\section*{Central-cone power of an EUV undulator: response to changes}

\textbf{Question.} A model planar undulator with SmCo magnets has period $\lambda_u=$ 3 cm and $N=$ 50 periods. It carries an electron current $I=$ 0.2 A. At $K=$ 0.5 the beam energy is set so that the on-axis fundamental lies at 13.5 nm. Predict the sign and size of the change in central-cone power when

(a) the gap is closed until $K=$ 2, at fixed beam energy;

(b) the beam energy is then raised until the fundamental returns to 13.5 nm;

(c) the number of periods is doubled, first with relative bandwidth $1/N$, then with a fixed filter of relative width $b=$ 0.2\,\%;

(d) the magnets lose 1\,\% of their field at fixed beam energy, at $K=$ 0.5 and at $K=$ 2.

After each change the filter is centred on the new fundamental and the aperture is reset to the central cone.

\subsection*{Premises and result}

SI units are used, and $e>0$ is the elementary charge. The field is sinusoidal with peak value $B_0$, and $K=eB_0\lambda_u/(2\pi m_e c)$. The electrons radiate independently, all with the same energy $\gamma m_ec^2$ and the same axis. The observer is in the far field, and leading order in $1/\gamma$ is kept.

With $\varphi=2\pi z/\lambda_u$ the transverse velocity is $\beta_x=(K/\gamma)\cos\varphi$. Since the speed is constant, the electron falls behind its own light at the rate
\begin{equation}
\frac{1}{\beta_z}-1=\frac{1+K^2\cos^2\varphi}{2\gamma^2}.
\end{equation}
Averaging over a period gives the on-axis fundamental. At a small angle $\theta$ the slippage per period grows by $\lambda_u\theta^2/2$, so that
\begin{equation}
\lambda(\theta)=\frac{\lambda_u}{2\gamma^2}\left(1+\frac{K^2}{2}+\gamma^2\theta^2\right),\qquad
\omega_1=\frac{4\pi c\gamma^2}{\lambda_u(1+K^2/2)}.
\end{equation}
The central cone is bounded by the angle at which the relative wavelength shift is $1/N$. Its solid angle is
\begin{equation}
\Delta\Omega=\pi\theta_c^2=\frac{\pi(1+K^2/2)}{\gamma^2N}.
\end{equation}

At $\omega_1$ the phase on the axis is $\varphi+x\sin2\varphi$, with $x=(K^2/4)/(1+K^2/2)$. The radiation integral over one period contains
\begin{equation}
\int_0^{2\pi}\cos\varphi\;e^{i(\varphi+x\sin2\varphi)}\,d\varphi=\pi\,JJ,\qquad JJ=J_0(x)-J_1(x).
\end{equation}
The $N$ periods add in phase. The energy per electron, per solid angle and per positive angular frequency is therefore
\begin{equation}
\frac{d^2W}{d\omega\,d\Omega}
=\frac{e^2\omega_1^2}{16\pi^3\varepsilon_0c}\left(\frac{K\lambda_uN\,JJ}{2\gamma c}\right)^2
=\frac{e^2\gamma^2N^2K^2JJ^2}{4\pi\varepsilon_0c\,(1+K^2/2)^2}.
\end{equation}

The central-cone power $P$ is defined here as this on-axis peak density times the electron rate $I/e$, the bandwidth $\omega_1/N$ and the solid angle $\Delta\Omega$. It is thus a nominal power, not an integral over the angular and spectral profile. The product is
\begin{equation}
P=\frac{\pi e\gamma^2I}{\varepsilon_0\lambda_u}\,G(K),\qquad
G(K)=\frac{K^2JJ^2}{(1+K^2/2)^2}.
\end{equation}

For the starting state, $\gamma=$ 1118 and $G=$ 0.186, which gives $P=$ 0.0883 W.

\subsection*{(a) Closing the gap at fixed beam energy}

\textbf{Reasoning.} The factor $K^2$ rises by a factor 16, while $(1+K^2/2)^2$ rises by $(8/3)^2$. Without $JJ$ the power would grow by 9/4. The argument $x$ rises from 0.0556 to 0.333, and to first order $JJ=1-x/2$, so the Bessel factor takes back part of the gain. The estimate is
\begin{equation}
\frac{P_a}{P}\approx\frac94\left(\frac{1-x_2/2}{1-x_1/2}\right)^2,
\end{equation}
where $x_1$ and $x_2$ belong to the lower and the higher $K$. This gives 1.65: the power rises, by much less than the factor 16 of the squared field.

\textbf{Calculation.} With the full Bessel functions, $G=$ 0.290 at $K=$ 2. The power rises by a factor 1.56 to 0.137 W. The fundamental has moved to 36 nm, so this power is delivered at a longer wavelength.

\subsection*{(b) Restoring the wavelength}

\textbf{Reasoning.} At fixed $K$ and $\lambda_u$, both $P$ and $1/\lambda$ are proportional to $\gamma^2$. Shortening the wavelength by the factor 8/3 therefore raises the power by 8/3. Eliminating $\gamma$ from the result shows this directly:
\begin{equation}
P=\frac{\pi eI}{2\varepsilon_0\lambda}\,\frac{K^2JJ^2}{1+K^2/2}.
\end{equation}

\textbf{Calculation.} The required value is $\gamma=$ 1826, and the power becomes 0.367 W. Relative to the starting state at the same wavelength, the gain is a factor 4.15.

\subsection*{(c) Doubling the number of periods}

\textbf{Reasoning.} The peak density grows as $N^2$. The bandwidth $1/N$ and the solid angle each shrink as $1/N$, so $P$ does not change. With a fixed filter the bandwidth no longer shrinks. Replacing $1/N$ by $b$ in the same product gives
\begin{equation}
P_b=N\,b\,P,
\end{equation}
and the filtered power doubles.

\textbf{Calculation.} At $K=$ 0.5 and the starting beam energy, $P$ stays at 0.0883 W for both lengths. The filtered power rises from 0.00883 W to 0.0177 W. At the higher $K$ the factors are the same, because $N$ and $K$ enter the product separately.

\subsection*{(d) A small loss of field}

\textbf{Reasoning.} Since $K\propto B_0$, the relative response at fixed $\gamma$ and $\lambda_u$ is governed by
\begin{equation}
S=\frac{d\ln P}{d\ln K}
=\frac{2(2-K^2)}{2+K^2}
-\frac{4K^2}{(2+K^2)^2}\,\frac{J_0+J_1-J_1/x}{J_0-J_1}.
\end{equation}
The first term changes sign at $K=$ 1.41. The quotient of Bessel functions is positive, because $0<x<1/2$ implies $J_1/x<1/2<J_0$ and $J_1<J_0$. Hence $S<0$ at $K=$ 2, and a weaker field gives more power there.

For small $x$ the quotient tends to 1/2. This estimate gives $S\approx$ 1.46 at the lower $K$ and $S\approx$ −0.889 at the higher $K$. The same loss of field should therefore lower the power in the first case and raise it in the second.

\textbf{Calculation.} The full expression gives $S=$ 1.45 at $K=$ 0.5 and $S=$ −1.02 at $K=$ 2. Evaluating $G$ before and after the loss of field, the power falls by 1.45\,\% in the first case and rises by 1.02\,\% in the second. The two working points lie on opposite sides of the maximum of $G$, which the condition $S=0$ places at $K=$ 1.20.

At fixed beam energy the central-cone power passes through a maximum between the two working points, whereas at fixed wavelength it keeps rising with $K$ over the whole range shown. Both curves are drawn for $\lambda_u=$ 3 cm and $I=$ 0.2 A, the first with $\gamma=$ 1118 and the second with $\gamma$ adjusted at each $K$ to hold the fundamental at 13.5 nm. They cross at the starting state, $K=$ 0.5, and their separation at the higher $K$ is the gain from raising the beam energy in (b).

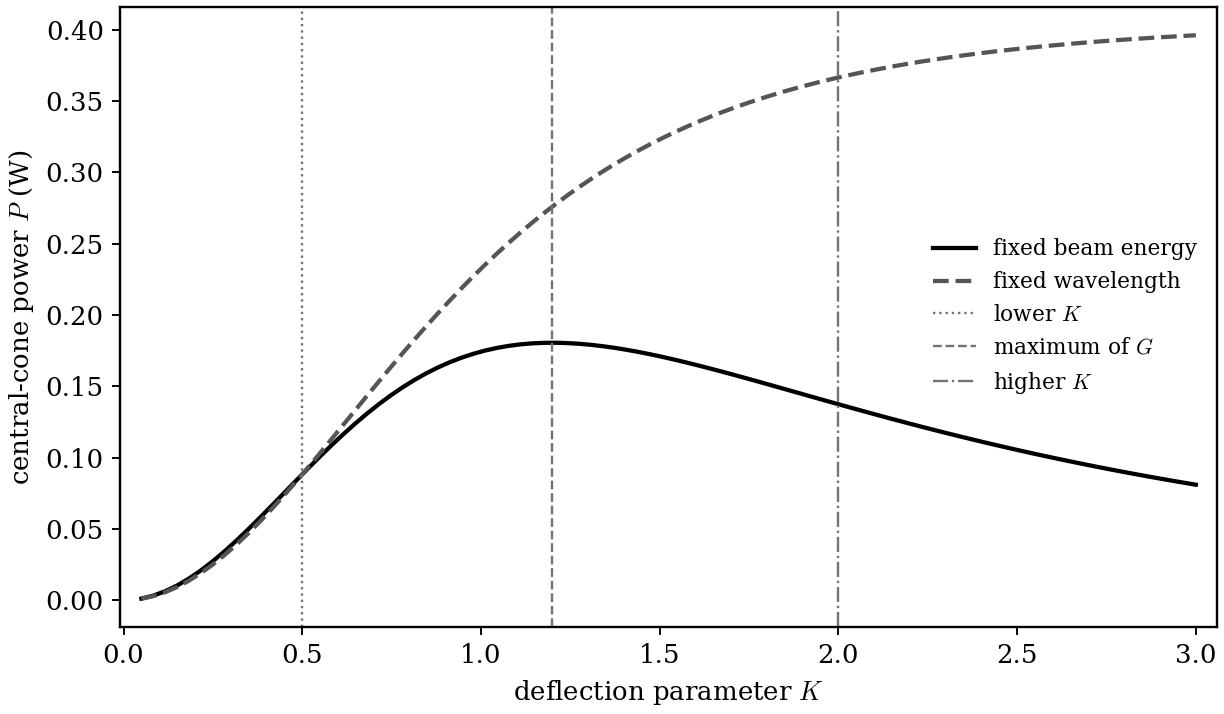

